# Which line lets the bond relax?

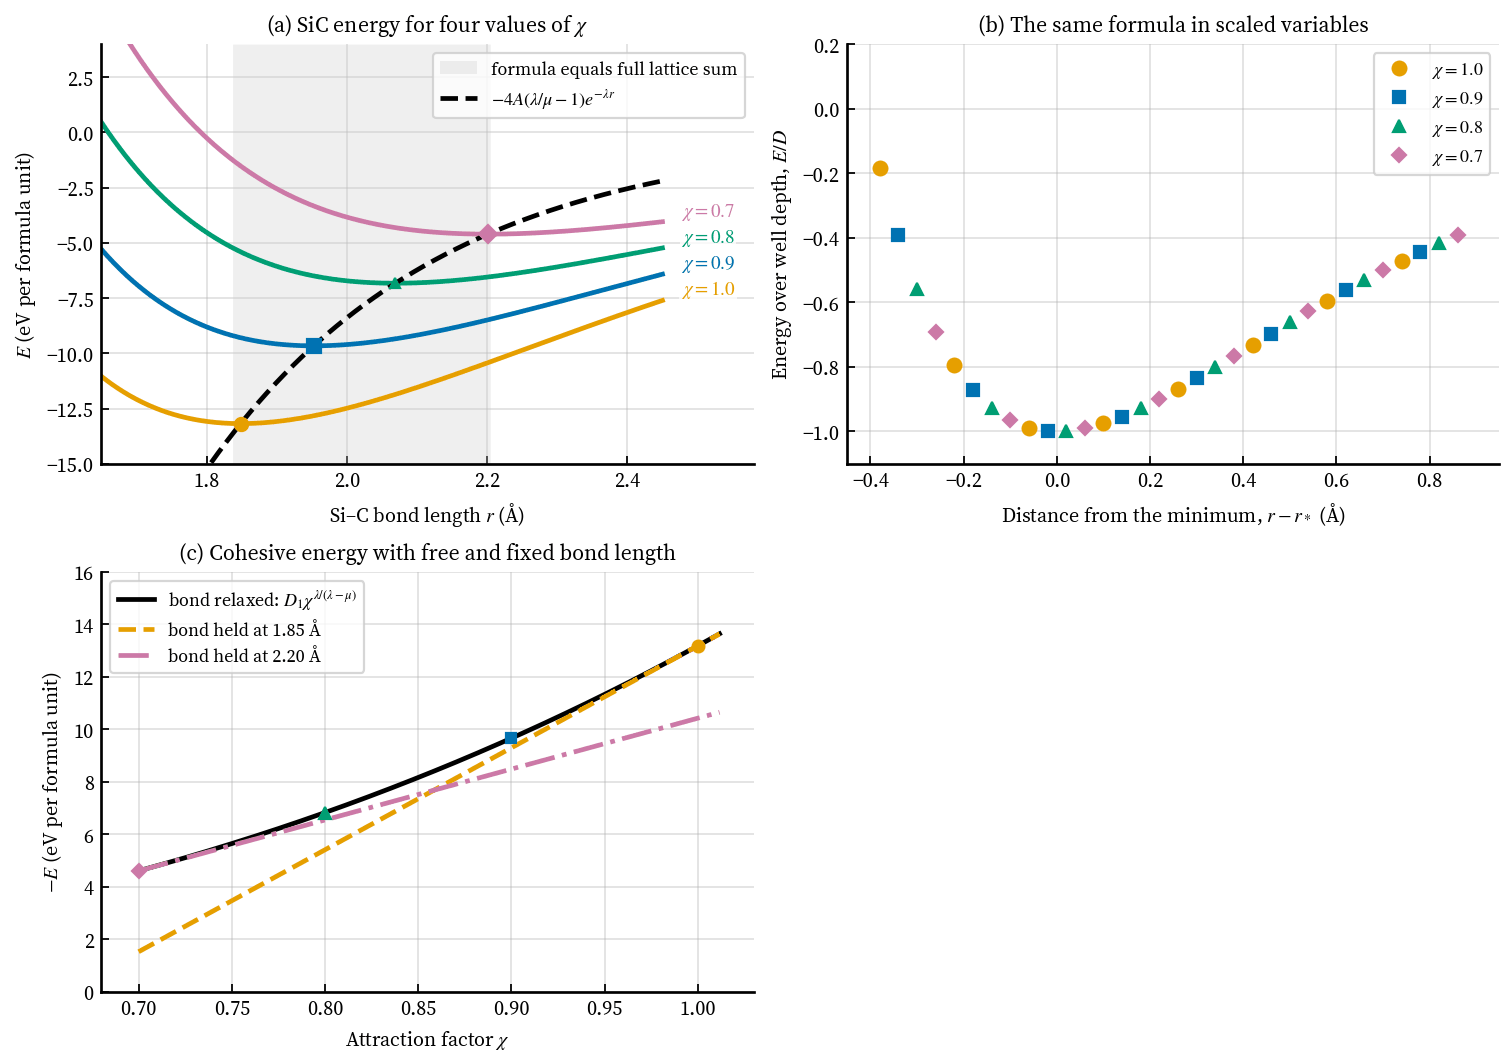

In panel (c), cover the legend. The lines show the static cohesive energy of zinc-blende SiC in a Tersoff model, where $\chi$ multiplies only the attraction. Values well below 1 are trial settings, not real SiC. Two lines hold the bond length fixed; one lets it relax. Identify the relaxed line, then the fixed line with the shorter bond, from shape alone.

## Line of reasoning

At fixed bond length, $-E=\chi\,\times$ attraction $-$ repulsion, which is straight in $\chi$. Relaxation selects the largest $-E$ at each $\chi$, so its line is the upper envelope of all such straight lines: the one that bends. Of the two straight lines, the steeper has the stronger attraction, hence the shorter bond.

Where a straight line touches the envelope, both have the same slope. The steeper one touches at $\chi=1$ and gives

$$\frac{d\ln D}{d\ln\chi}\approx\frac{1}{13.2}\,\frac{13.2-1.5}{0.30}\approx3.0,$$

with $D$ the relaxed cohesive energy. Repeat this at the other line's contact point, remembering the factor $\chi/D$ there. The logarithmic slope agrees within reading error, as a single power law requires: $D\propto\chi^{\lambda/(\lambda-\mu)}$, where $\lambda$ and $\mu$ are the decay constants of repulsion and attraction.